\section*{Guide rotation in a tilted two-dimensional grating coupler}

A square-lattice grating sends light from one fibre into two guided beams. When the fibre is tilted along the lattice diagonal, neither beam runs along a lattice axis in the grating, and guides aligned with these beams are rotated from the axes. For tilt $\theta$ in a cladding of index $n_c$, grating period $P$, vacuum wavelength $\lambda$ and effective index $n_{\mathrm{eff}}$, the rotation $\varphi$ and the phase-matching condition are
\begin{equation}
\sin\varphi=\frac{n_c\sin\theta}{\sqrt2\,n_{\mathrm{eff}}},\qquad
n_{\mathrm{eff}}^2=\left(\frac{\lambda}{P}\right)^2+\sqrt2\,\frac{\lambda}{P}\,n_c\sin\theta+n_c^2\sin^2\theta .
\label{eq:result}
\end{equation}
The problems below derive both relations and then use them to lay out a coupler.

\subsection*{Conventions and model}

\begin{itemize}
\item The chip lies in the $xy$ plane, with $x$ and $y$ along the lattice axes and $z$ pointing up into the cladding. The vacuum wavenumber is $k_0=2\pi/\lambda$, and a wave with wavevector $\mathbf k$ varies in space as $e^{i\mathbf k\cdot\mathbf r}$.
\item The tilt $\theta$ is the angle between the light's direction in the cladding and the downward normal, with $|\theta|<\pi/2$. It is positive when the in-plane part of the light's wavevector points along $+(\hat{\mathbf x}+\hat{\mathbf y})$, and negative when it points the other way.
\item Beam 1 leaves near $+x$ and beam 2 near $+y$. The rotation $\varphi$ is positive when a beam is turned from its axis towards the diagonal between $+x$ and $+y$.
\item The incoming light is treated as a plane wave and the grating as unbounded, except where an edge is introduced. For the guided wave, the grating area acts as a uniform slab whose effective index $n_{\mathrm{eff}}>n_c$ is the same in all in-plane directions.
\end{itemize}

\subsection*{Problem 1: what the fibre supplies}

Find the in-plane wavevector $\mathbf K$ of the incoming light. How is the tilt in the cladding related to the tilt in air above it, if the cladding has a flat top parallel to the chip?

\paragraph{Solution.}
In the cladding the wavevector has length $k_0n_c$. Its in-plane part has signed length $k_0n_c\sin\theta$ along the unit vector $(\hat{\mathbf x}+\hat{\mathbf y})/\sqrt2$. With the abbreviation $s=n_c\sin\theta$,
\begin{equation}
\mathbf K=\frac{k_0s}{\sqrt2}\,(\hat{\mathbf x}+\hat{\mathbf y}),\qquad s=n_c\sin\theta .
\label{eq:K}
\end{equation}
The diagonal direction shares the in-plane wavevector equally between the two axes, which is the origin of the factor $\sqrt2$.

A flat interface parallel to the chip conserves $\mathbf K$. With the index of air set to 1, the tilt in air therefore obeys
\begin{equation}
\sin\theta_{\mathrm{air}}=n_c\sin\theta=s .
\label{eq:air}
\end{equation}
A tilt specified inside the cladding enters with the factor $n_c$; a tilt specified in air enters without it.

\subsection*{Problem 2: what the lattice adds}

Find the wavevectors of the two guided beams and the condition under which the fibre excites them.

\paragraph{Solution.}
By Bloch's theorem, the field driven by the incoming wave is $e^{i\mathbf K\cdot\mathbf r}$ times a function with the period of the lattice. The Fourier series of that function contains the wavevectors $(2\pi/P)(m\hat{\mathbf x}+l\hat{\mathbf y})$ with integers $m$ and $l$. Beam 1 uses $(m,l)=(1,0)$ and beam 2 uses $(0,1)$. Since $2\pi/P=k_0\lambda/P$,
\begin{equation}
\boldsymbol\beta_1=k_0\left(\frac{\lambda}{P}+\frac{s}{\sqrt2},\ \frac{s}{\sqrt2}\right),\qquad
\boldsymbol\beta_2=k_0\left(\frac{s}{\sqrt2},\ \frac{\lambda}{P}+\frac{s}{\sqrt2}\right).
\label{eq:beta}
\end{equation}
A harmonic is phase matched to the guided wave when its length is $k_0n_{\mathrm{eff}}$. Squaring the length of $\boldsymbol\beta_1$ gives
\begin{equation}
n_{\mathrm{eff}}^2=\left(\frac{\lambda}{P}+\frac{s}{\sqrt2}\right)^2+\frac{s^2}{2}
=\left(\frac{\lambda}{P}\right)^2+\sqrt2\,\frac{\lambda}{P}\,s+s^2 .
\label{eq:match}
\end{equation}
The vector $\boldsymbol\beta_2$ is the mirror image of $\boldsymbol\beta_1$ in the diagonal and has the same length, so one period serves both beams.

\subsection*{Problem 3: the rotation}

Find the angle between each beam and its lattice axis, and the angle between the two beams.

\paragraph{Solution.}
First check that beam 1 travels towards $+x$. Equation \eqref{eq:match} gives
\begin{equation}
\left|\frac{\lambda}{P}+\frac{s}{\sqrt2}\right|=\sqrt{n_{\mathrm{eff}}^2-\frac{s^2}{2}}>\frac{|s|}{\sqrt2},
\end{equation}
where the inequality follows from $n_{\mathrm{eff}}>n_c>|s|$. If the sum on the left were negative, its magnitude would be $|s|/\sqrt2-\lambda/P$, which is less than $|s|/\sqrt2$. That contradicts the inequality, so the $x$ component is positive.

The components of $\boldsymbol\beta_1$ are then $k_0n_{\mathrm{eff}}\cos\varphi$ along $x$ and $k_0n_{\mathrm{eff}}\sin\varphi$ along $y$. Comparing the $y$ component with \eqref{eq:beta} gives
\begin{equation}
\sin\varphi=\frac{s}{\sqrt2\,n_{\mathrm{eff}}}=\frac{n_c\sin\theta}{\sqrt2\,n_{\mathrm{eff}}} .
\label{eq:phi}
\end{equation}
Because $|s|<n_{\mathrm{eff}}$, the rotation lies between $-\pi/4$ and $\pi/4$. By mirror symmetry, beam 2 turns by the same amount from $+y$ towards the diagonal. The angle between the beams is
\begin{equation}
\gamma=\frac{\pi}{2}-2\varphi .
\label{eq:gamma}
\end{equation}
A positive tilt closes the pair of beams and a negative tilt opens it.

\subsection*{Problem 4: the period}

Given $\lambda$, $n_{\mathrm{eff}}$ and the tilt, find $P$. Then decide whether the same grating also phase matches the harmonic with $(m,l)=(-1,0)$.

\paragraph{Solution.}
The $x$ component of $\boldsymbol\beta_1$ reads $n_{\mathrm{eff}}\cos\varphi=\lambda/P+s/\sqrt2$, and \eqref{eq:phi} replaces $s/\sqrt2$ by $n_{\mathrm{eff}}\sin\varphi$. Hence
\begin{equation}
P=\frac{\lambda}{n_{\mathrm{eff}}(\cos\varphi-\sin\varphi)} .
\label{eq:P}
\end{equation}
The denominator is positive because $|\varphi|<\pi/4$.

For the opposite harmonic, $\lambda/P$ changes sign in \eqref{eq:beta}. Its length, in units of $k_0$, is $n_-$ with
\begin{equation}
n_-^2=\left(\frac{\lambda}{P}\right)^2-\sqrt2\,\frac{\lambda}{P}\,s+s^2
=n_{\mathrm{eff}}^2-2\sqrt2\,\frac{\lambda}{P}\,s .
\label{eq:opp}
\end{equation}
This equals $n_{\mathrm{eff}}^2$ when $s=0$ and differs from it for any other tilt. The tilt therefore removes the phase matching of the beam towards $-x$ and, by mirror symmetry, of the beam towards $-y$.

The loss of phase matching for the opposite beams is shown by plotting the period from \eqref{eq:P} against the tilt, together with the period that the beams towards $-x$ and $-y$ would need, which follows from \eqref{eq:P} with the sign of $\varphi$ reversed. The wavelength is held at 1550 nm, and the indices are assumed to be $n_c=1.45$ and $n_{\mathrm{eff}}=2.7$. The curves cross only at zero tilt, where one period serves all four beams, and they separate as the fibre is tilted either way.

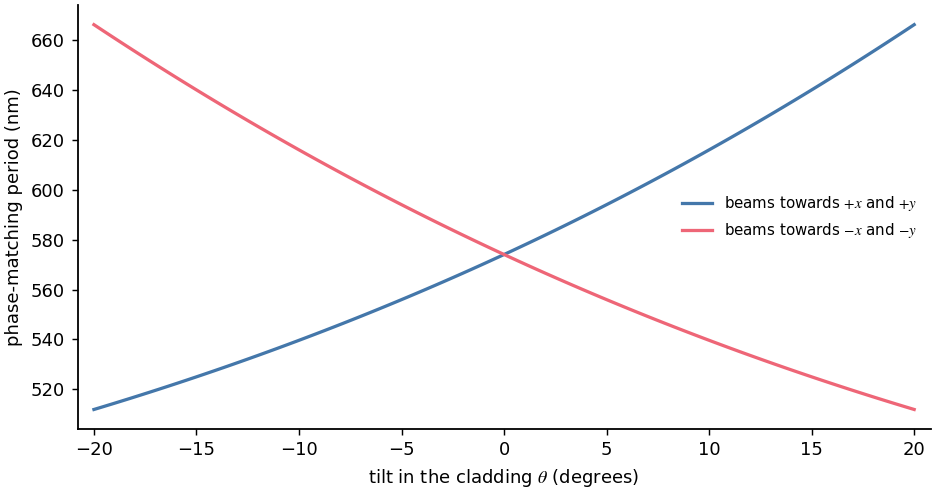

\subsection*{Problem 5: from the grating into the guide}

The grating ends at a straight edge, beyond which lies an unpatterned slab with isotropic effective index $n_a>n_c$. Find the direction of beam 1 in this slab for (a) an edge perpendicular to the beam and (b) an edge parallel to $y$.

\paragraph{Solution.}
A straight edge conserves the wavevector component along itself. In case (a) that component is zero on both sides, so the beam keeps its direction and the guide is rotated by $\varphi$.

In case (b) the conserved component is $\beta_{1y}=k_0s/\sqrt2$. The direction $\varphi'$ in the unpatterned slab follows from
\begin{equation}
n_a\sin\varphi'=n_{\mathrm{eff}}\sin\varphi=\frac{s}{\sqrt2}
\quad\Longrightarrow\quad
\sin\varphi'=\frac{n_c\sin\theta}{\sqrt2\,n_a} .
\label{eq:edge}
\end{equation}
The rule has the form of \eqref{eq:phi} with the index of the slab in which the guide begins. Beam 2 obeys the same rule at an edge parallel to $x$.

\subsection*{Problem 6: an oxide-clad silicon grating}

A model of an oxide-clad silicon grating is to work at $\lambda=1550$ nm with a tilt of magnitude 10$^\circ$, specified inside the oxide. The assumed indices are $n_c=1.45$ for the oxide, $n_{\mathrm{eff}}=2.7$ for the guided wave in the grating and $n_a=2.8$ for the unpatterned silicon slab. Find the rotation and the period for both signs of the tilt. For the positive tilt, find also the tilt in air, the effect of the edge, and the error made by reading the specified angle as an angle in air.

\paragraph{Solution.}
For the positive tilt, $s=n_c\sin\theta=0.252$. Equation \eqref{eq:phi} gives
\begin{equation}
\sin\varphi=\frac{0.252}{\sqrt2\times 2.7}=0.0659,\qquad \varphi=3.78^\circ .
\end{equation}
Reversing the tilt reverses $\varphi$. Equations \eqref{eq:P} and \eqref{eq:gamma} then give the periods and the angles between the beams:

\begin{center}
\begin{tabular}{cccc}
\hline
Tilt in oxide & Rotation $\varphi$ & Period $P$ & Angle between beams $\gamma$ \\
\hline
$+10^\circ$ & $+3.78^\circ$ & 616 nm & 82.4$^\circ$ \\
$-10^\circ$ & $-3.78^\circ$ & 540 nm & 97.6$^\circ$ \\
\hline
\end{tabular}
\end{center}

The two signs need different periods, so the sign has to be fixed before the grating is drawn. The remaining results are for the positive tilt.

\begin{itemize}
\item \textbf{Tilt in air.} Equation \eqref{eq:air} gives $\theta_{\mathrm{air}}=14.6^\circ$. This is the direction of the light in air that produces the specified tilt in the oxide.
\item \textbf{Opposite beam.} Equation \eqref{eq:opp} gives $n_-=2.34$, against $n_{\mathrm{eff}}=2.7$ for a phase-matched beam.
\item \textbf{Edge.} With an edge perpendicular to beam 1, its guide is rotated by $3.78^\circ$. With an edge parallel to $y$, \eqref{eq:edge} gives $3.65^\circ$.
\item \textbf{Unrotated guide.} With the perpendicular edge, the beam's centre drifts from the $x$ direction by $\tan\varphi=0.0661$ times the distance covered along $x$.
\item \textbf{Misread angle.} Taking 10$^\circ$ as the tilt in air would replace $s$ by $\sin\theta$ and give a rotation of $2.61^\circ$. The guide would then be turned too little by $1.17^\circ$.
\end{itemize}

For the layout with positive tilt and edges perpendicular to the beams, the grating has a period of 616 nm, and both guides are turned by $3.78^\circ$ from their lattice axes towards the diagonal.